# Extended Koopmans theorem: limits and scaling

**Student:** A correlated state has no orbital energies. What replaces Koopmans' theorem?

**Lecturer:** Take a real, normalised complete-active-space (CAS) state $|0\rangle$ of energy $E_0$, stationary in its orbitals and configuration coefficients. Over the occupied spin orbitals define the density matrix, taken positive definite, and the generalised Fock matrix:

$$D_{pq}=\langle a_p^\dagger a_q\rangle,\qquad F_{pq}=\langle a_p^\dagger[a_q,H]\rangle .$$

Stationarity gives $F_{pq}-F_{qp}=\langle[a_p^\dagger a_q,H]\rangle=0$. At least one of $a_p^\dagger a_q|0\rangle$ and $a_q^\dagger a_p|0\rangle$ vanishes or stays in the CAS space, so $\langle a_p^\dagger a_qH\rangle=E_0D_{pq}$. The ion state $\sum_pc_pa_p|0\rangle$ therefore has energy $E_0-c^TFc/c^TDc$. Varying $c$ gives a Hermitian problem for the ionisation energies $I$:

$$Fc=\varepsilon Dc,\qquad I=-\varepsilon .$$

**Student:** So $I$ is an upper bound?

**Lecturer:** By the variational principle, $E_0+I$ bounds the ion's ground-state energy from above. Hence $I$ bounds the lowest ionisation energy when $|0\rangle$ is the exact ground state.

For closed-shell Hartree–Fock, $D$ is the unit matrix and $F$ the Fock matrix, which recovers Koopmans. For a two-electron singlet $\sum_nt_n|n\bar n|$ in natural orbitals (a bar marks spin down), removing an electron leaves a natural orbital. If no $t_n$ vanishes, these span the orbital space, and $E_0+I$ runs through the eigenvalues of the one-electron Hamiltonian $h$ there. For an exact singlet and a complete space, $I$ is then exact.

**Student:** Which parameters control it?

**Lecturer:** Take two nonrelativistic electrons and two clamped nuclei of charge $Z\ge1$, a distance $R$ apart. Nuclear repulsion cancels in $I$. Measuring lengths in $a_0/Z$ and energies in $Z^2E_h$ (bohr $a_0$, hartree $E_h$) gives

$$H=h(1)+h(2)+\frac{\lambda}{r_{12}},\qquad h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}.$$

Two parameters remain: $\rho=ZR/a_0$ and $\lambda=1/Z\le1$.

As a model, assume one fixed function $e^{-r}/\sqrt\pi$ on each nucleus, called $A$ and $B$. In chemists' notation the integrals are

$$S=\langle A|B\rangle=e^{-\rho}\left(1+\rho+\tfrac13\rho^2\right),\qquad U=(AA|AA)=\tfrac58,$$

$$j=\langle A|r_B^{-1}|A\rangle=\tfrac1\rho-e^{-2\rho}\left(1+\tfrac1\rho\right),\qquad k=\langle A|r_B^{-1}|B\rangle=e^{-\rho}(1+\rho),$$

$$C=(AA|BB)=\tfrac1\rho-e^{-2\rho}\left(\tfrac1\rho+\tfrac{11}8+\tfrac34\rho+\tfrac16\rho^2\right),$$

$$L=(AA|AB)=\rho e^{-\rho}+\left(e^{-\rho}-e^{-3\rho}\right)\left(\tfrac18+\tfrac5{16\rho}\right),$$

$$X=(AB|AB)=\tfrac15e^{-2\rho}\left(\tfrac{25}8-\tfrac{23}4\rho-3\rho^2-\tfrac13\rho^3\right)+\tfrac6{5\rho}\left[S^2(\gamma+\ln\rho)+\bar S^2\,\mathrm{Ei}(-4\rho)-2S\bar S\,\mathrm{Ei}(-2\rho)\right],$$

with $\bar S(\rho)=S(-\rho)$, Euler's constant $\gamma$ and the exponential integral Ei.

**Student:** Then what is left to optimise?

**Lecturer:** One mixing coefficient, since symmetry fixes the orbitals $g,u\propto A\pm B$. The two-configuration self-consistent field (TCSCF) state mixes $|g\bar g|$ and $|u\bar u|$, with diagonal energies $2h_{g,u}+\lambda J_{g,u}$ and coupling $\lambda K$:

$$h_{g,u}=-\frac12-\frac{j\pm k}{1\pm S},\qquad J_{g,u}=\frac{U+C+2X\pm4L}{2(1\pm S)^2},\qquad K=\frac{U-C}{2(1-S^2)}.$$

With the half-gap $\Delta=h_u-h_g+\lambda(J_u-J_g)/2$, diagonalisation gives

$$E_0=h_g+h_u+\tfrac\lambda2(J_g+J_u)-\sqrt{\Delta^2+\lambda^2K^2},\qquad I_{g,u}=h_{g,u}-E_0 .$$

Koopmans gives $I_{\rm Koop}=-h_g-\lambda J_g$. For $\Delta>0$, put $x=\lambda K/\Delta$. The shift and the weight of $|u\bar u|$ are

$$\delta=I_g-I_{\rm Koop}=\Delta\left(\sqrt{1+x^2}-1\right),\qquad w=\tfrac12\left(1-\frac1{\sqrt{1+x^2}}\right).$$

For small $x$, $\delta\simeq\Delta(x^2/2-x^4/8)$ and $w\simeq x^2/4$. For large $x$, $\delta\simeq\Delta[x-1+1/(2x)]$ and $w\simeq1/2-1/(2x)$. The branch points $x=\pm i$ limit both series, so the crossover is $x=1$.

**Student:** Surely squeezing the nuclei together makes $x$ large?

**Lecturer:** No. Taylor expansion at small $\rho$ gives $K=1/8$ and $\Delta=2+0.0208\,\lambda-2\rho$, both up to $O(\rho^2)$. At $\lambda=1$, $x$ tends to 0.0619. Since $\partial\delta/\partial\Delta=-2w$,

$$\delta\simeq\delta(0)+4w(0)\rho,\qquad I_{\rm Koop}\simeq\tfrac32-\tfrac58\lambda-\left(\tfrac12-\tfrac{\lambda}{24}\right)\rho^2 .$$

**Student:** And at large $\rho$, where the gap closes?

**Lecturer:** Fix $\lambda$, and let $O$ ignore powers and logarithms of $\rho$. Then $S$, $k$, $L$ and $\Delta$ are $O(e^{-\rho})$, and their first-order terms cancel in $E_0$, leaving $E_0=-1-(2-\lambda)/\rho+O(e^{-2\rho})$. They survive in $h_{g,u}$ as $\mp(k-S/\rho)$, so

$$I_{g,u}=\frac12+\frac{1-\lambda}\rho\mp\left(\frac{2\rho}3-\frac1\rho\right)e^{-\rho}+O(e^{-2\rho}),$$

$$I_{\rm Koop}=\frac12-\frac{5\lambda}{16}+\frac{2-\lambda}{2\rho}+O(e^{-\rho}).$$

**Student:** That difference is first order in $\lambda$. Shouldn't correlation start at second order?

**Lecturer:** At fixed $\rho$ it does: $\delta\simeq\lambda^2K^2/[2(h_u-h_g)]$, which in hartree is independent of $Z$. The limits do not commute: $\delta/\lambda$ tends to zero if $\lambda\to0$ comes first, and to $5/16$ if $\rho\to\infty$ does.

The crossover $\rho_*$ separates these regimes. For large $\rho$ with $\lambda\rho\ll1$, $K\simeq5/16$ and $\Delta\simeq\tfrac43\rho e^{-\rho}$. Thus $\rho_*e^{-\rho_*}\simeq15\lambda/64$, and $\rho_*$ grows as $\ln(1/\lambda)$ when $\lambda\to0$.

**Student:** What does this give for H₂?

**Lecturer:** With $Z=1$, the model's values are, with energies in hartree:

| $R/a_0$ | $x$ | $w$ | $I_{\rm Koop}$ | $I_g$ | $I_u$ |
|---|---|---|---|---|---|
| 1.4 | 0.225 | 0.0122 | 0.6196 | 0.6352 | 1.2471 |
| 3 | 0.852 | 0.119 | 0.4237 | 0.4876 | 0.6792 |
| 5 | 4.08 | 0.381 | 0.3151 | 0.4836 | 0.5262 |
| 8 | 44.3 | 0.489 | 0.2538 | 0.4983 | 0.5018 |

The crossover lies at $R=3.20\,a_0$, where $w=0.146$. The root $I_g$ passes through a minimum of 0.4757 hartree at $3.85\,a_0$. At $8\,a_0$ the asymptotic formula gives 0.4983 hartree.

Because the term $(1-\lambda)/\rho$ vanishes, $I_g$ rises and $I_u$ falls exponentially to $1/2$ hartree (13.6 eV), the ionisation energy of a hydrogen atom with clamped nucleus. Koopmans' value in this basis tends to $3/16$ hartree, too low by $U/2=5/16$.

The plot below shows the model's $I_g$, $I_u$ and $I_{\rm Koop}$ against $R$ for H₂ ($\lambda=1$). Koopmans' value lies close to $I_g$ at short distances, but the shift $\delta$ between them grows through the crossover $x=1$ at $3.20\,a_0$. Beyond it, $I_g$ passes through its shallow minimum and the two roots approach $1/2$ hartree from opposite sides, while $I_{\rm Koop}$ keeps falling.

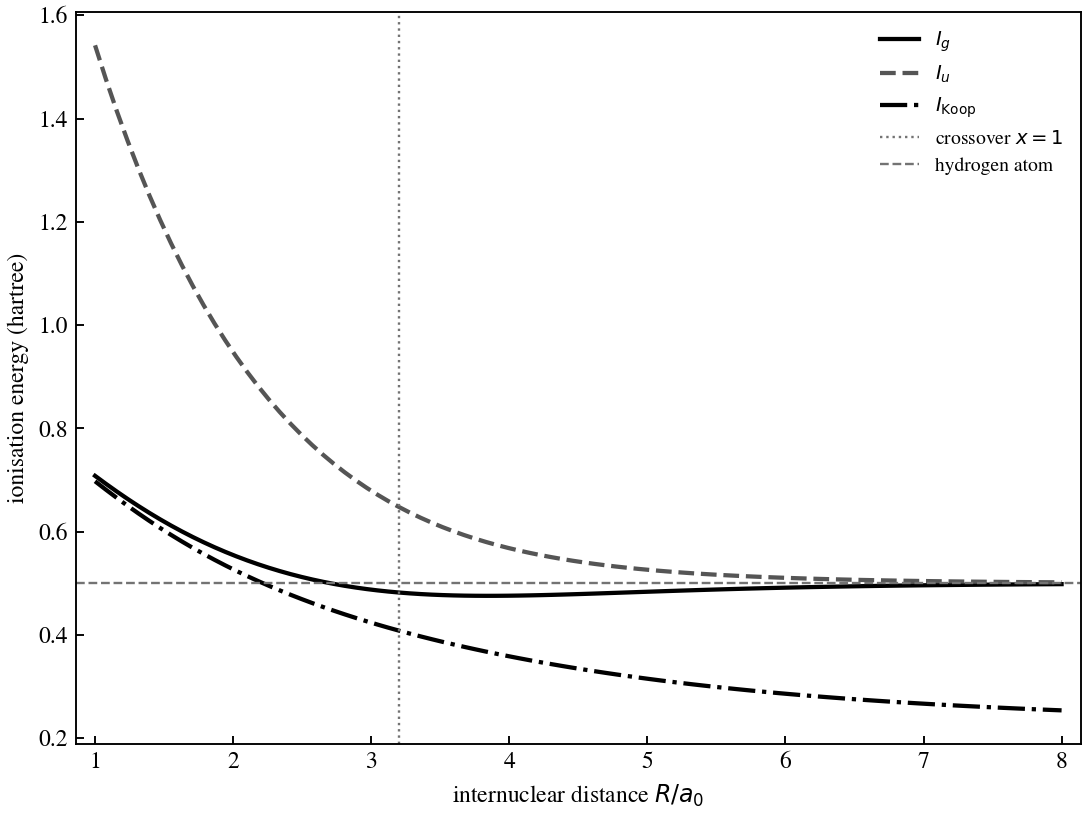

